# Overlap of two 1s Slater functions with unequal exponents at large separation

## Premises and notation

Two nuclei A and B lie a distance $R>0$ apart, and $r_A$, $r_B$ are the distances of a point from them. Each nucleus carries a real, positive 1s Slater function,

$$
\chi_a=\left(\frac{a^3}{\pi}\right)^{1/2}e^{-ar_A},\qquad \chi_b=\left(\frac{b^3}{\pi}\right)^{1/2}e^{-br_B}.
$$

Both are normalised, since $\int e^{-2ar}\,d^3r=\pi/a^3$. The exponents are inverse lengths, do not depend on $R$, and are labelled so that $a\ge b>0$. For $a>b$, $\chi_a$ is the compact function and $\chi_b$ the diffuse one. The overlap integral is

$$
S=\int\chi_a\chi_b\,d^3r .
$$

With the mean exponent $\zeta=(a+b)/2$, define the dimensionless variables

$$
p=\zeta R,\qquad q=\frac{(a-b)R}{2},\qquad t=\frac{q}{p}=\frac{a-b}{a+b},
$$

so that $0\le t<1$, $aR=p+q$ and $bR=p-q$. The abbreviation $D=a^2-b^2$ is used throughout, as are the two functions

$$
f(q)=\frac{\sinh q}{q},\qquad g(q)=\frac{3\,(q\cosh q-\sinh q)}{q^3},
$$

with $f(0)=g(0)=1$ by continuity. The limit $t\to0$ is taken at fixed $\zeta$. The sign $\sim$ means that the ratio of the two sides tends to 1.

## Statement

**1. Closed form.** For $a\ge b$ and every $R>0$,

$$
S=(1-t^2)^{3/2}\,e^{-p}\left[(1+p)\,f(q)+\frac{p^2}{3}\,g(q)\right]. \tag{1}
$$

For $a>b$ this is the same as

$$
S=\frac{8(ab)^{3/2}}{D^2}\left[a\left(1-\frac{4b}{DR}\right)e^{-bR}+b\left(1+\frac{4a}{DR}\right)e^{-aR}\right]. \tag{2}
$$

**2. Large $(a-b)R$.** For $a>b$ and $(a-b)R\to\infty$,

$$
S\sim S_\infty=C\,e^{-bR},\qquad C=\frac{8a\,(ab)^{3/2}}{(a^2-b^2)^2}. \tag{3}
$$

The exponent of the diffuse function fixes the decay, and the compact function enters through the constant $C$. At every $R>0$ the ratio of the overlap to its asymptote obeys

$$
1-\frac{L}{R}<\frac{S}{S_\infty}<1,\qquad L=\frac{4b}{a^2-b^2}. \tag{4}
$$

**3. Small $(a-b)R$.** For equal exponents the overlap is

$$
S_0=e^{-p}\left(1+p+\frac{p^2}{3}\right). \tag{5}
$$

For unequal exponents, with $S_0$ evaluated at the mean exponent,

$$
(1-t^2)^{3/2}\,g(q)\le\frac{S}{S_0}\le(1-t^2)^{3/2}\,f(q). \tag{6}
$$

Hence $S\sim S_0$ when both $q$ and $t$ tend to zero, and

$$
S\sim\frac{p^2}{3}\,e^{-p}\qquad\text{when } q\to0 \text{ and } p\to\infty . \tag{7}
$$

**4. Order of the limits.** The limits $R\to\infty$ and $t\to0$ do not commute for the factor that multiplies the exponential:

$$
\lim_{t\to0}\,\lim_{R\to\infty}\frac{S}{S_\infty}=1,\qquad \lim_{R\to\infty}\,\lim_{t\to0}\frac{S}{S_\infty}=0. \tag{8}
$$

In the first order of limits $e^{bR}S$ tends to a constant as $R$ grows; in the second it grows as $R^2$. If the two limits are taken together at fixed $q$, then

$$
S\sim\frac{p^2}{3}\,e^{-p}\,g(q), \tag{9}
$$

which joins the forms (3) and (7).

## Proof of the closed form

### Separation of the integral

Take spherical coordinates about A, with the polar angle $\theta$ measured from the direction of B and the azimuth $\varphi$ about the axis. The law of cosines, $r_B^2=r_A^2+R^2-2r_AR\cos\theta$, gives $r_B\,dr_B=r_AR\sin\theta\,d\theta$ at fixed $r_A$. The volume element is therefore

$$
d^3r=\frac{r_Ar_B}{R}\,dr_A\,dr_B\,d\varphi .
$$

Introduce the prolate spheroidal coordinates

$$
\xi=\frac{r_A+r_B}{R},\qquad \eta=\frac{r_A-r_B}{R}.
$$

The triangle inequalities give the ranges $\xi\ge1$ and $-1\le\eta\le1$. From $r_A=R(\xi+\eta)/2$ and $r_B=R(\xi-\eta)/2$, the Jacobian has magnitude $R^2/2$ and the product of the distances is $r_Ar_B=R^2(\xi^2-\eta^2)/4$. Thus

$$
d^3r=\frac{R^3}{8}\,(\xi^2-\eta^2)\,d\xi\,d\eta\,d\varphi,\qquad ar_A+br_B=p\,\xi+q\,\eta .
$$

The azimuth contributes $2\pi$ and the normalisation constants contribute $(ab)^{3/2}/\pi$. Since $abR^2=p^2-q^2=p^2(1-t^2)$,

$$
S=\frac{p^3(1-t^2)^{3/2}}{4}\int_1^\infty d\xi\int_{-1}^{1}d\eta\;(\xi^2-\eta^2)\,e^{-p\xi-q\eta}. \tag{10}
$$

The splitting $\xi^2-\eta^2=(\xi^2-1)+(1-\eta^2)$ turns the double integral into a sum of two products of single integrals, each with a non-negative integrand.

### The four single integrals

In the integrals over $\xi$, put $\xi=1+u$, so that $\xi^2-1=2u+u^2$. With $\int_0^\infty u^ne^{-pu}\,du=n!/p^{n+1}$,

$$
\int_1^\infty e^{-p\xi}\,d\xi=\frac{e^{-p}}{p},\qquad \int_1^\infty(\xi^2-1)\,e^{-p\xi}\,d\xi=\frac{2(1+p)\,e^{-p}}{p^3}.
$$

For $q>0$, the first integral over $\eta$ is elementary:

$$
\int_{-1}^1e^{-q\eta}\,d\eta=2f(q).
$$

Two differentiations with respect to $q$ bring down a factor $\eta^2$. Because $f''=f-2\cosh q/q^2+2\sinh q/q^3$, the remaining integral is

$$
\int_{-1}^1(1-\eta^2)\,e^{-q\eta}\,d\eta=2\,(f-f'')=\frac43\,g(q).
$$

The double integral in (10) therefore equals

$$
\frac{4(1+p)\,e^{-p}}{p^3}\,f(q)+\frac{4e^{-p}}{3p}\,g(q).
$$

Multiplication by the prefactor of (10) gives (1). At $q=0$ the two integrals over $\eta$ are $\int_{-1}^1d\eta=2$ and $\int_{-1}^1(1-\eta^2)\,d\eta=4/3$, in agreement with $f(0)=g(0)=1$, so (1) includes the case of equal exponents.

### Separation of the two exponentials

For $q>0$, write the hyperbolic functions as exponentials:

$$
f=\frac{e^{q}-e^{-q}}{2q},\qquad g=\frac{3\left[(q-1)\,e^{q}+(q+1)\,e^{-q}\right]}{2q^3}. \tag{11}
$$

In the bracket of (1), the coefficient of $e^{q}$ is $[(1+p)q^2+p^2(q-1)]/(2q^3)$, and that of $e^{-q}$ is $[p^2(q+1)-(1+p)q^2]/(2q^3)$. Both numerators factorise, and the bracket becomes

$$
\frac{(p+q)\,[pq-(p-q)]\,e^{q}+(p-q)\,[pq+(p+q)]\,e^{-q}}{2q^3}.
$$

Now substitute $p+q=aR$, $p-q=bR$ and $pq=DR^2/4$. The two factors in front of the exponentials become $aR^2(DR-4b)/4$ and $bR^2(DR+4a)/4$. The common factor is

$$
\frac{(1-t^2)^{3/2}}{2q^3}=\frac{(ab)^{3/2}R^3}{2(pq)^3}=\frac{32\,(ab)^{3/2}}{D^3R^3}.
$$

Finally $e^{-p+q}=e^{-bR}$ and $e^{-p-q}=e^{-aR}$. Collecting these pieces gives (2).

## Proof of the decay law for large $(a-b)R$

### Limit and error bounds

Divide (2) by $S_\infty$ and call the ratio $T$:

$$
T=\frac{S}{S_\infty}=1-\frac{L}{R}+\left(\frac{b}{a}+\frac{L}{R}\right)e^{-(a-b)R}. \tag{12}
$$

The last term is positive, which proves the lower bound in (4).

For the upper bound, use $a=\zeta(1+t)$ and $b=\zeta(1-t)$. These give $L/R=(1-t)/q$ and $b/a=(1-t)/(1+t)$, so that

$$
T=1-(1-t)\,e^{-2q}\left[\frac{e^{2q}-1}{q}-\frac{1}{1+t}\right]. \tag{13}
$$

Since $e^{2q}-1>2q$, the first term in the square bracket exceeds 2, while the second is less than 1. The bracket is positive, and $T<1$.

The two bounds together give

$$
0<1-T<\frac{1-t}{q}<\frac{2}{(a-b)R}.
$$

The last expression contains the single combination $(a-b)R$. Thus $T\to1$ as $(a-b)R\to\infty$, whatever the ratio of the exponents, and (3) is proved.

Equation (12) also shows how the limit is approached. At fixed exponents the deviation $1-T$ falls off as $L/R$, an inverse power of the distance. The two-term form $S_\infty(1-L/R)$ removes this deviation and leaves in $T$ the exponentially decreasing last term of (12).

### Origin of the constant

The constant $C$ can be obtained without the closed form. Put A at the origin and B on the positive $z$ axis, and write $r=r_A$. Then

$$
e^{bR}S=\frac{(ab)^{3/2}}{\pi}\int e^{-ar}\,e^{b(R-r_B)}\,d^3r .
$$

The distance $r_B$ is at least as large as $R-z$, so $R-r_B\le z$. At any fixed point, $R-r_B\to z$ as $R\to\infty$. The integrand is therefore bounded by $e^{-ar+bz}$ and tends to it pointwise. For $a>b$ this bound is integrable:

$$
\int e^{-ar+bz}\,d^3r=\frac{4\pi}{b}\int_0^\infty r\,e^{-ar}\sinh(br)\,dr=\frac{2\pi}{b}\left[\frac{1}{(a-b)^2}-\frac{1}{(a+b)^2}\right]=\frac{8\pi a}{D^2}.
$$

By the dominated convergence theorem, $e^{bR}S\to 8a(ab)^{3/2}/D^2=C$, in agreement with (3).

The asymptote is thus the value of the diffuse function at nucleus A, multiplied by the integral of the compact function with the weight $e^{bz}$. This weight describes the variation of the diffuse tail across the compact function. Replacing it by 1 would give $8\pi/a^3$ in place of $8\pi a/D^2$, so the variation enhances the asymptote by the factor $(1-b^2/a^2)^{-2}$. At $a=b$ the radial integrand $r\,e^{-ar}\sinh(ar)$ grows with $r$ and the integral diverges, which corresponds to the double pole of $C$.

## Proof of the form for small $(a-b)R$

The power series of $\sinh q$ and $\cosh q$ give

$$
f(q)=\sum_{n=0}^\infty\frac{q^{2n}}{(2n+1)!}=1+\frac{q^2}{6}+\dots,
$$

$$
g(q)=\sum_{n=0}^\infty\frac{3}{2n+3}\,\frac{q^{2n}}{(2n+1)!}=1+\frac{q^2}{10}+\dots
$$

Setting $q=t=0$ in (1) gives (5). The poles of the separate terms of (2) at $a=b$ therefore cancel in their sum.

All coefficients in the two series are positive, and $3/(2n+3)\le1$. Term-by-term comparison shows that $1\le g\le f$. Division of (1) by (5) gives

$$
\frac{S}{S_0}=(1-t^2)^{3/2}\;\frac{(1+p)\,f+(p^2/3)\,g}{(1+p)+p^2/3}.
$$

The fraction is a mean of $f$ and $g$ with positive weights, so it lies between them. This proves (6). Both bounds are $1+O(q^2)+O(t^2)$, so the choice of the mean exponent in $S_0$ leaves no error of first order in $a-b$.

To reach (7), write

$$
S_0=\frac{p^2}{3}\,e^{-p}\left(1+\frac3p+\frac{3}{p^2}\right). \tag{14}
$$

When $q\to0$ and $p\to\infty$, the ratio $t=q/p$ tends to zero as well. Both bounds in (6) then tend to 1, as does the bracket in (14), and (7) follows.

The condition on $p$ cannot be dropped. If $R\to0$ at fixed exponents, $q$ tends to zero, but (1) tends to $(1-t^2)^{3/2}$ while $(p^2/3)e^{-p}$ vanishes. In terms of distance, the two conditions of (7) read

$$
\frac{2}{a+b}\ll R\ll\frac{2}{a-b}.
$$

The ratio of the lower end of this interval to the upper end is $t$, so such an interval exists when $t\ll1$.

## Proof that the limits do not commute

### The two iterated limits

At fixed $t>0$, letting $R\to\infty$ sends $q$ to infinity, and $T\to1$ by (4). This value does not depend on $t$, so a subsequent limit $t\to0$ leaves it unchanged.

For the opposite order, express the asymptote through $t$, using $D=4\zeta^2t$:

$$
S_\infty=\frac{(1+t)(1-t^2)^{3/2}}{2t^2}\,e^{-p+q}. \tag{15}
$$

At fixed $R$, this diverges as $t\to0$, while $S$ tends to the finite value $S_0$. Hence $T\to0$ at every $R$, and a subsequent limit $R\to\infty$ gives 0. This proves (8).

The same difference appears in a quantity that stays finite at $a=b$, the local power of $R$ in the prefactor:

$$
\nu=R\,\frac{\partial}{\partial R}\ln\left(e^{bR}S\right).
$$

For $a>b$, $e^{bR}S=CT$, and differentiation of (12) gives

$$
\nu=\frac1T\left[\frac{L}{R}\left(1-e^{-2q}\right)-2q\left(\frac ba+\frac LR\right)e^{-2q}\right],
$$

which tends to 0 as $R\to\infty$. If instead $t\to0$ is taken first, the smoothness of (1) in $t$ and $R$ allows the limit to be taken under the derivative, and

$$
\nu=\frac{p+2p^2/3}{1+p+p^2/3},
$$

which tends to 2 as $R\to\infty$. The two orders thus give the powers 0 and 2.

The local power $\nu$ is plotted against $p=\zeta R$ for equal exponents and for the fixed values $t$ = 0.001, 0.01, 0.1 and 0.5. For $t=0$ it rises to 2 and stays there, whereas every curve with $t>0$ passes through a maximum and falls to 0, the fall taking place where $q=tp$ is of order 1. A smaller $t$ brings the maximum closer to 2 and moves the fall to larger separations, but does not remove it.

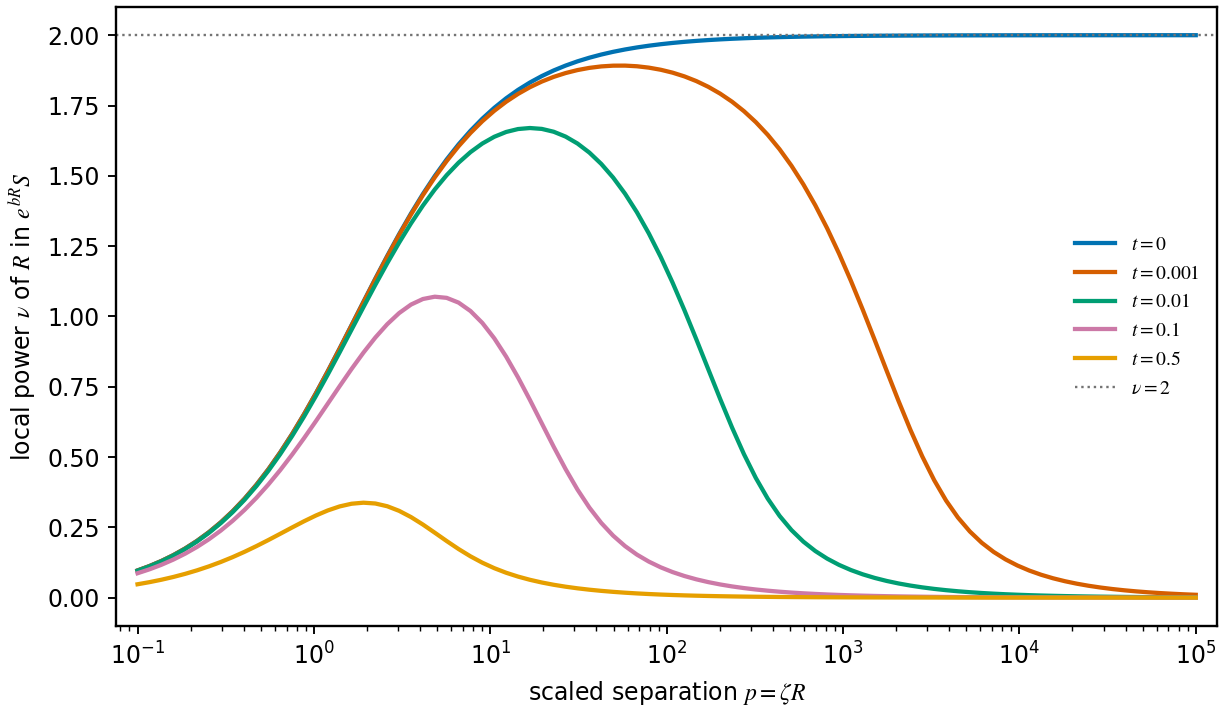

The local decay rate is $-\partial\ln S/\partial R=b-\nu/R$, and it tends to $\zeta$ in either order. The failure to commute concerns the prefactor and leaves the limiting decay rate unaffected.

### The crossover

Let $p\to\infty$ at fixed $q>0$, so that $t=q/p\to0$. In (1) the factor $(1-t^2)^{3/2}$ tends to 1, and the term $(1+p)f$ vanishes relative to $(p^2/3)g$. This proves (9).

Along the same path, (13) and (11) give

$$
T\to T_0(q)=1-\frac1q+\left(1+\frac1q\right)e^{-2q}=\frac23\,q^2e^{-q}g(q).
$$

The function $T_0$ is continuous, behaves as $2q^2/3$ for small $q$, and tends to 1 for large $q$. Every value between the two iterated limits in (8) is therefore reached along some path of constant $q$.

For $q\to0$, (9) reduces to (7). For $q\to\infty$, (11) gives $g\sim3e^{q}/(2q^2)$, and the right side of (9) becomes $e^{-bR}/(2t^2)$, which is (15) at small $t$. The growth of $g$ cancels the factor $R^2$ and changes the mean exponent $\zeta$ into the smaller exponent $b$.

## Numerical illustration: Li 1s core and H 1s in a model of LiH

Lengths are in units of the Bohr radius $a_0$. The model has three assumed parameters: a lithium core exponent $a$ = 2.7 $a_0^{-1}$, a hydrogen exponent $b$ = 1.0 $a_0^{-1}$, and a bond length $R$ = 3.0 $a_0$, or 1.59 Å. All results below belong to this model.

The exponents give $\zeta$ = 1.85 $a_0^{-1}$, $t$ = 0.459, $C$ = 2.422 and $L$ = 0.636 $a_0$. At the assumed bond length, $p$ = 5.55 and $q$ = 2.55, and the closed form (2) gives $S$ = 0.09546.

The asymptote (3) gives $S_\infty$ = 0.1206, which is 26% above $S$. The two-term form $S_\infty(1-L/R)$ gives 0.09503, which is 0.45% below $S$. The overlap lies between the two, as (4) requires.

The mean-exponent formula (5) gives $S_0$ = 0.0654. The ratio $S/S_0$ = 1.46 lies between the bounds 1.28 and 1.75 of (6). The form $(p^2/3)e^{-p}$ gives 0.0399, less than half of $S$. This pair of exponents has no interval in which $q$ is small and $p$ is large: $q<1$ requires $p$ below $1/t$ = 2.18, and there the bracket in (14) exceeds 3.0.

The table follows the same two functions to other separations.

| $R/a_0$ | $q$ | $S$ | $S/S_\infty$ | $1-L/R$ | $S/S_0$ |
|---|---|---|---|---|---|
| 1.0 | 0.850 | 0.488 | 0.5479 | 0.3641 | 0.778 |
| 3.0 | 2.55 | 0.0955 | 0.7916 | 0.7880 | 1.46 |
| 6.0 | 5.10 | 0.00537 | 0.8940 | 0.8940 | 6.68 |
| 12.0 | 10.2 | 1.41 × 10⁻⁵ | 0.9470 | 0.9470 | 329 |
| 24.0 | 20.4 | 8.90 × 10⁻¹¹ | 0.9735 | 0.9735 | 2.43 × 10⁶ |

At $R$ = 6.0 $a_0$ the exponential term of (12) has fallen to 1.8 × 10⁻⁵, and the remaining deviation from the asymptote is dominated by $L/R$. For $1-S/S_\infty$ to drop to 0.01, the separation must reach 63.6 $a_0$. The ratio $S/S_0$ meanwhile grows without bound, because $S_0$ decays with the mean exponent, whereas the overlap of the lithium core with the hydrogen function decays with the hydrogen exponent $b$.